Dear colleague,

A triplet sublevel radiates to a singlet ground state with a transition moment that spin–orbit coupling borrows from spin-allowed dipole matrix elements. The moment, and the rate you would obtain from it, follow from five premises.

## Premises and conventions

**1. Hamiltonian.** The molecule has an even number of electrons and a fixed orientation, and it sits in vacuum with no applied field. Units are SI. At a fixed reference geometry the electronic Hamiltonian is

$$H=H_0+H_{\rm so},\qquad H_{\rm so}=\sum_i\sum_{b=x,y,z}\xi_b(i)\,s_b(i).$$

Here $H_0$ is real and spin-free, and $s_b(i)$ is a spin component of electron $i$ in units of $\hbar$. The Hermitian operator $\xi_b(i)$ acts on the spatial coordinates of that electron and has the dimension of energy. Like an orbital angular momentum, it is odd under time reversal and transforms as the rotation $R_b$ about the axis $b$.

**2. States.** The orthonormal eigenstates of $H_0$ are singlets $|S_n\rangle$, triplets $|T_m,a\rangle$ and states of higher multiplicity. The ground state is $S_0$ and the lowest triplet is $T_1$. The label $a=x,y,z$ marks the sublevel with zero spin projection on the axis $a$. Sums over states include any continuum.

**3. Symmetry.** The reference geometry has the point group $C_{2v}$, with $z$ along the twofold axis and the molecule in the $yz$ plane. The ground state is $^1A_1$. Neither $S_0$ nor $T_1$ is degenerate with another term.

**4. Weak coupling.** Each matrix element of $H_{\rm so}$ that links $S_0$ or $T_1$ to another term is small compared with the gap between the two. We keep the transition moment to first order in $H_{\rm so}$.

**5. Radiation.** Light couples through the electric dipole operator $\boldsymbol\mu$, which is real and spin-free, and the golden rule gives the rates. Each state is a product of an electronic and a vibrational function, and the three sublevels share one potential surface. Electronic moments keep their values at the reference geometry (the Condon approximation), and emission starts from the lowest vibrational level.

## What the two operators connect

Since $\boldsymbol\mu$ commutes with every component of the total spin, it has no elements between different multiplicities. Between triplets it preserves the sublevel and does not depend on it:

$$\langle S_n|\boldsymbol\mu|T_m,a\rangle=0,\qquad \langle T_m,b|\boldsymbol\mu|T_1,a\rangle=\delta_{ab}\,\langle T_m|\boldsymbol\mu|T_1\rangle. \tag{1}$$

The first relation says that $T_1$ cannot emit to $S_0$ when $H_{\rm so}=0$.

In spin space $H_{\rm so}$ is a vector operator. By the triangle rule of the Wigner–Eckart theorem it connects a singlet to triplets and to no other multiplicity, while it connects a triplet to singlets, triplets and quintets.

You can see the singlet–triplet coupling at work with two electrons. In terms of the one-electron spin functions $\alpha$ and $\beta$, the singlet and the three triplet spin functions are

$$\chi_0=\frac{\alpha\beta-\beta\alpha}{\sqrt2},\quad \chi_x=\frac{\beta\beta-\alpha\alpha}{\sqrt2},\quad \chi_y=\frac{i(\alpha\alpha+\beta\beta)}{\sqrt2},\quad \chi_z=\frac{\alpha\beta+\beta\alpha}{\sqrt2}.$$

Applying the spin matrices gives $[s_b(1)-s_b(2)]\chi_0=\chi_b$ and $[s_b(1)+s_b(2)]\chi_0=0$. We therefore split the operator into sums and differences:

$$H_{\rm so}=\tfrac12\sum_b[\xi_b(1)+\xi_b(2)][s_b(1)+s_b(2)]+\tfrac12\sum_b[\xi_b(1)-\xi_b(2)][s_b(1)-s_b(2)].$$

The first part annihilates the singlet. The second part has the spin matrix element $\delta_{ab}$ between $\chi_0$ and $\chi_a$, so it selects $b=a$.

Take three real orthonormal orbitals $p,q,u$. Give the singlet the spatial function $\Phi_+=(pu+up)/\sqrt2$ and the triplet $\Phi_-=(qu-uq)/\sqrt2$. Orthogonality of the orbitals leaves $\tfrac12\langle p|\xi_a|q\rangle$ for the element of $\xi_a(1)$ and the negative of this for $\xi_a(2)$. Hence

$$\langle\Phi_+\chi_0|H_{\rm so}|\Phi_-\chi_a\rangle=\tfrac12\langle\Phi_+|\xi_a(1)-\xi_a(2)|\Phi_-\rangle=\tfrac12\langle p|\xi_a|q\rangle. \tag{2}$$

Each sublevel thus reaches the singlet through its own component of the orbital operator.

We next fix the phases. Time reversal commutes with $H_0$, with $\boldsymbol\mu$ and with $H_{\rm so}$, in which both factors change sign. For an even number of electrons its square is $+1$, so we can choose every basis state to be invariant under it. Because time reversal is antiunitary, every matrix element of the three operators then equals its own complex conjugate and is real. In the two-electron example $\chi_x,\chi_y,\chi_z$ change sign under time reversal, so this choice multiplies them by $i$ and turns the imaginary element (2) into a real one. I use the real convention from here on.

## Symmetry of the sublevels

The four species of $C_{2v}$ are fixed by their signs under the twofold rotation and under reflection in the $xz$ plane. The species of a product follows by multiplying signs.

| Species | $C_2$ | $\sigma_{xz}$ | Dipole component | Rotation |
|---|---|---|---|---|
| $A_1$ | $+$ | $+$ | $\mu_z$ | none |
| $A_2$ | $+$ | $-$ | none | $R_z$ |
| $B_1$ | $-$ | $+$ | $\mu_x$ | $R_y$ |
| $B_2$ | $-$ | $-$ | $\mu_y$ | $R_x$ |

Spin is an axial vector, so the spin function of sublevel $a$ transforms as $R_a$. A triplet of orbital species $\Gamma_m$ therefore has sublevels of total species $\Gamma_m\otimes\Gamma(R_a)$. The three rotations belong to three different species, and so do the three sublevels.

The full Hamiltonian is invariant when an operation of the group acts on space and spin together. It therefore splits into four blocks, one for each total species. The sublevels of $T_1$ fall into different blocks, and by premise 3 each is nondegenerate within its block. We may thus apply nondegenerate perturbation theory to each sublevel, although all three have the same energy under $H_0$.

## The states to first order

Let $|k\rangle$ be $S_0$ or a sublevel of $T_1$. Write the perturbed state as $|k\rangle+|k^{(1)}\rangle+\dots$ and its energy as $E_k+E_k^{(1)}+\dots$. The first-order terms of the Schrödinger equation give

$$(H_0-E_k)|k^{(1)}\rangle=(E_k^{(1)}-H_{\rm so})|k\rangle.$$

Projecting on another state $\langle j|$ of the same block removes $E_k^{(1)}$ and leaves

$$\langle j|k^{(1)}\rangle=\frac{\langle j|H_{\rm so}|k\rangle}{E_k-E_j}. \tag{3}$$

We set $\langle k|k^{(1)}\rangle=0$, which keeps the state normalised to first order. For the emitting sublevel, (3) gives

$$|\tilde T_1,a\rangle=|T_1,a\rangle+\sum_n|S_n\rangle\frac{\langle S_n|H_{\rm so}|T_1,a\rangle}{E_{T_1}-E_{S_n}}+|X_a\rangle, \tag{4}$$

where $|X_a\rangle$ collects the first-order admixtures of other triplets and of quintets. The ground state acquires triplet admixtures, by the triangle rule. Since $H_{\rm so}$ is Hermitian, its bra is

$$\langle\tilde S_0|=\langle S_0|+\sum_{m,b}\frac{\langle S_0|H_{\rm so}|T_m,b\rangle}{E_{S_0}-E_{T_m}}\langle T_m,b|. \tag{5}$$

## The phosphorescence moment

Define $\mathbf M_a=\langle\tilde S_0|\boldsymbol\mu|\tilde T_1,a\rangle$ and insert (4) and (5). Four kinds of term arise.

- The unperturbed bra with the unperturbed ket gives zero by (1).
- The unperturbed bra with the correction to the ket keeps the singlet sum in (4). The part $|X_a\rangle$ drops out because it contains no singlet.
- The correction to the bra with the unperturbed ket keeps the terms with $b=a$, by the second relation in (1).
- The product of the two corrections is of second order and is dropped under premise 4.

Adding the two surviving contributions gives the result:

$$\boxed{\mathbf M_a=\sum_n\frac{\langle S_0|\boldsymbol\mu|S_n\rangle\langle S_n|H_{\rm so}|T_1,a\rangle}{E_{T_1}-E_{S_n}}+\sum_m\frac{\langle S_0|H_{\rm so}|T_m,a\rangle\langle T_m|\boldsymbol\mu|T_1\rangle}{E_{S_0}-E_{T_m}}} \tag{6}$$

In the first sum the triplet takes on singlet character and borrows from singlet–singlet transitions. In the second the ground state takes on triplet character and borrows from triplet–triplet transitions. Both sums are of first order and all their terms are real, so the terms reinforce or cancel according to their signs.

The sums include $n=0$ and $m=1$. These two terms contain the permanent dipoles $\boldsymbol\mu_{S_0}=\langle S_0|\boldsymbol\mu|S_0\rangle$ and $\boldsymbol\mu_{T_1}=\langle T_1|\boldsymbol\mu|T_1\rangle$. They have the same spin–orbit element and opposite denominators, so they combine into

$$\mathbf M_a^{\rm perm}=(\boldsymbol\mu_{S_0}-\boldsymbol\mu_{T_1})\,\frac{\langle S_0|H_{\rm so}|T_1,a\rangle}{E_{T_1}-E_{S_0}}. \tag{7}$$

A constant vector added to $\boldsymbol\mu$ cancels in this difference, and by orthogonality it changes no off-diagonal dipole element. Equation (6) is therefore independent of the origin of coordinates.

## Selection rules for a $^3B_1$ state

Let $T_1$ have the orbital species $B_1$. Its sublevels $x,y,z$ then have the total species $B_1\otimes B_2=A_2$, $B_1\otimes B_1=A_1$ and $B_1\otimes A_2=B_2$. Since the ground state is $A_1$, the emitting dipole component must have the total species of the sublevel.

A lending singlet must have that same species to be mixed in by $H_{\rm so}$. A lending triplet must have a sublevel $a$ of total species $A_1$ to be mixed into $S_0$, so its orbital species must be that of $R_a$. These conditions give the following table.

| Sublevel | Total species | Polarisation | Lending singlets | Lending triplets |
|---|---|---|---|---|
| $x$ | $A_2$ | none | none | none |
| $y$ | $A_1$ | $z$ | $^1A_1$, including $S_0$ | $^3B_1$, including $T_1$ |
| $z$ | $B_2$ | $y$ | $^1B_2$ | $^3A_2$ |

No dipole component has the species $A_2$, so $\mathbf M_x=0$ at the reference geometry. No sublevel has the total species $B_1$, so a $^1B_1$ state lends nothing, however close it lies. Both allowed moments lie in the molecular plane, and the permanent-dipole term (7) belongs to the sublevel $y$.

## From the moment to the rate

Consider a transition of angular frequency $\omega$ with a real moment $\mathbf M$, and quantise the field in a volume $\mathcal V$. The squared matrix element for creating one photon with polarisation vector $\mathbf e$ is $\hbar\omega\,(\mathbf e\cdot\mathbf M)^2/(2\varepsilon_0\mathcal V)$. The number of modes per unit energy, per unit solid angle and per polarisation is $\mathcal V\omega^2/[(2\pi)^3\hbar c^3]$.

For a photon leaving at an angle $\theta$ to $\mathbf M$, the two transverse polarisations together give $|\mathbf M|^2\sin^2\theta$. The integral of $\sin^2\theta$ over all directions is $8\pi/3$. The golden rule then yields

$$k=\frac{2\pi}{\hbar}\,\frac{\hbar\omega}{2\varepsilon_0\mathcal V}\,\frac{\mathcal V\omega^2}{(2\pi)^3\hbar c^3}\,\frac{8\pi}{3}|\mathbf M|^2=\frac{\omega^3|\mathbf M|^2}{3\pi\varepsilon_0\hbar c^3}. \tag{8}$$

Under premise 5 the moment of the band ending on the vibrational level $v$ of $S_0$ is $\mathbf M_a$ times a vibrational overlap. The square of that overlap is the Franck–Condon factor $F_v$. We add the rates of all bands, whose frequencies are $\nu_v=\omega_v/2\pi$, and obtain

$$k_{P,a}=\frac{(2\pi\nu_T)^3|\mathbf M_a|^2}{3\pi\varepsilon_0\hbar c^3},\qquad \nu_T^3\equiv\sum_vF_v\,\nu_v^3. \tag{9}$$

The same steps apply to the allowed emission $S_n\to S_0$. With $\nu_S^3$ defined as the corresponding sum over its own bands, its rate to leading order is

$$k_{\rm rad}(S_n)=\frac{(2\pi\nu_S)^3|\langle S_0|\boldsymbol\mu|S_n\rangle|^2}{3\pi\varepsilon_0\hbar c^3}. \tag{10}$$

## One lending singlet

Now add the premise that a single excited singlet $S_n$ supplies the whole of (6) for the sublevel $a$. Write $\Delta E=E_{S_n}-E_{T_1}$ for the gap at the reference geometry. Then

$$|\mathbf M_a|^2=|\langle S_0|\boldsymbol\mu|S_n\rangle|^2\,\frac{|\langle S_n|H_{\rm so}|T_1,a\rangle|^2}{\Delta E^2}.$$

When we divide (9) by (10), the allowed dipole and the constants cancel:

$$\boxed{k_{P,a}=k_{\rm rad}(S_n)\left(\frac{|\langle S_n|H_{\rm so}|T_1,a\rangle|}{\Delta E}\right)^2\left(\frac{\nu_T}{\nu_S}\right)^3} \tag{11}$$

The squared ratio is the weight of $S_n$ in the state (4). The cubed ratio accounts for emission at the triplet's frequency instead of the lender's: two powers come from the mode density and one from the field of a photon.

Equation (6) also tells you what the added premise costs. All terms of $\mathbf M_a$ lie along one axis, so the sum of the remaining terms is a real multiple $\rho$ of the retained one. Calling the rate (11) $k^{\rm one}_{P,a}$, we have

$$k_{P,a}=(1+\rho)^2\,k^{\rm one}_{P,a}. \tag{12}$$

Thus (11) holds under premises 1 to 5 together with $|\rho|\ll1$. If you solve (11) for the coupling, using a sublevel rate that obeys (12), you obtain the magnitude of the true coupling multiplied by $|1+\rho|$.

Suppose finally that transfer among the sublevels keeps their populations equal. Each then holds a third of the total population $N$, and radiation removes molecules at the rate $\bar kN$, with

$$\bar k=\tfrac13(k_{P,x}+k_{P,y}+k_{P,z}),\qquad \tau_{\rm rad}=1/\bar k. \tag{13}$$

## Numerical illustration: a model of SO₂

Take a bent, symmetric O–S–O molecule with four terms: $S_0$ ($^1A_1$), $T_1$ ($^3B_1$), a second triplet $T_2$ ($^3A_2$) and a lending singlet $S_L$ ($^1B_2$). All the parameters below are assumed round values, so the results belong to this model and are not data for real SO₂. Energies are quoted as wavenumbers $E/hc$ and dipoles in debye (D).

- The assumed energies above $S_0$ are 26000 cm⁻¹ for $T_1$, 30000 cm⁻¹ for $T_2$ and 46000 cm⁻¹ for $S_L$.
- The assumed couplings are 50 cm⁻¹ for $\langle S_L|H_{\rm so}|T_1,z\rangle$, 60 cm⁻¹ for $\langle S_0|H_{\rm so}|T_2,z\rangle$ and 100 cm⁻¹ for $\langle S_0|H_{\rm so}|T_1,y\rangle$.
- The assumed transition dipoles are 2 D for $\langle S_0|\mu_y|S_L\rangle$ and ±1 D for $\langle T_2|\mu_y|T_1\rangle$, and we treat both signs.
- The assumed permanent dipoles along $z$ are 1.0 D for $T_1$ and 1.5 D for the other terms.

All other independent couplings and dipole elements are set to zero. The four potential surfaces are taken to be parallel, so each emission is a single band, with $h\nu_T=E_{T_1}-E_{S_0}$ and $h\nu_S=E_{S_L}-E_{S_0}$. The largest mixing coefficient (3) has the magnitude 0.0038, in keeping with premise 4.

**The singlet lender.** Equation (10) gives $k_{\rm rad}(S_L)$ = 1.22 × 10⁸ s⁻¹. The gap is 20000 cm⁻¹, so the weight of $S_L$ in the sublevel $z$ is 6.25 × 10⁻⁶. The cubed frequency ratio is 0.181. Their product, by (11), is $k^{\rm one}_{P,z}$ = 138 s⁻¹.

**The triplet lender.** In (6) the singlet $S_L$ contributes −0.00500 D to the $y$ component of $\mathbf M_z$. The triplet $T_2$ contributes −0.00200 D when its transition dipole is positive, and the opposite amount when it is negative. Hence $\rho$ = ±0.400.

**The other sublevels.** The sublevel $y$ emits through (7), with a moment of 0.00192 D along $z$. Equation (9) turns this into $k_{P,y}$ = 20.4 s⁻¹. By symmetry $k_{P,x}=0$.

**Check of the expansion.** The coupled states form an $A_1$ block, made of $S_0$, $(T_1,y)$ and $(T_2,z)$, and a $B_2$ block, made of $(T_1,z)$ and $S_L$. Diagonalising both blocks numerically and evaluating the dipole between the eigenvectors gives the moments without the expansion. For both sublevels and both signs, they differ from (6) by a relative amount of at most 3.6 × 10⁻⁵.

Equations (12) and (13) then give the following values. The photon share is $k_{P,z}/(k_{P,y}+k_{P,z})$, for equal populations and collection over all directions.

| Quantity | Positive $\rho$ | Negative $\rho$ |
|---|---|---|
| $k_{P,z}$ (s⁻¹) | 270 | 49.6 |
| $\bar k$ (s⁻¹) | 96.8 | 23.3 |
| $\tau_{\rm rad}$ (ms) | 10.3 | 42.9 |
| Share of photons from the $y$-polarised moment | 0.930 | 0.709 |
| Coupling inferred from $k_{P,z}$ by (11) (cm⁻¹) | 70 | 30 |

For either sign the sublevel $z$ is the fastest emitter of the model, with its moment along the O–O direction. With every magnitude held fixed, the relative sign of the two borrowing routes changes its rate by a factor of 5.44, and the one-lender formula would lead you to 70 or 30 cm⁻¹ for a coupling that was set to 50 cm⁻¹.

The transition dipole $\langle T_2|\mu_y|T_1\rangle$, to which $\rho$ is proportional, is varied in the plot with all other parameters fixed, and the vertical lines mark the two cases of the table. The rate $k_{P,z}$ follows the parabola (12), while the one-lender value (11) stays at 138 s⁻¹. You can see $k_{P,z}$ drop below $k_{P,y}$ at −1.5 D and vanish at −2.5 D, where the two borrowing routes cancel.

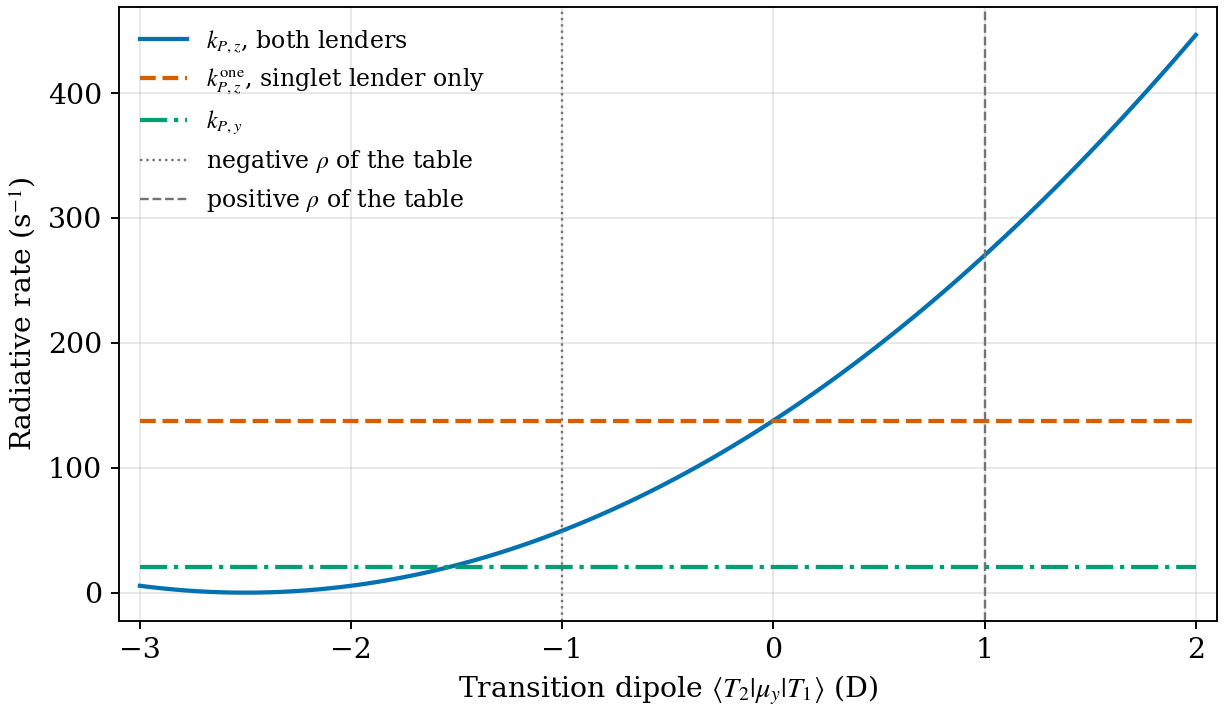

With best regards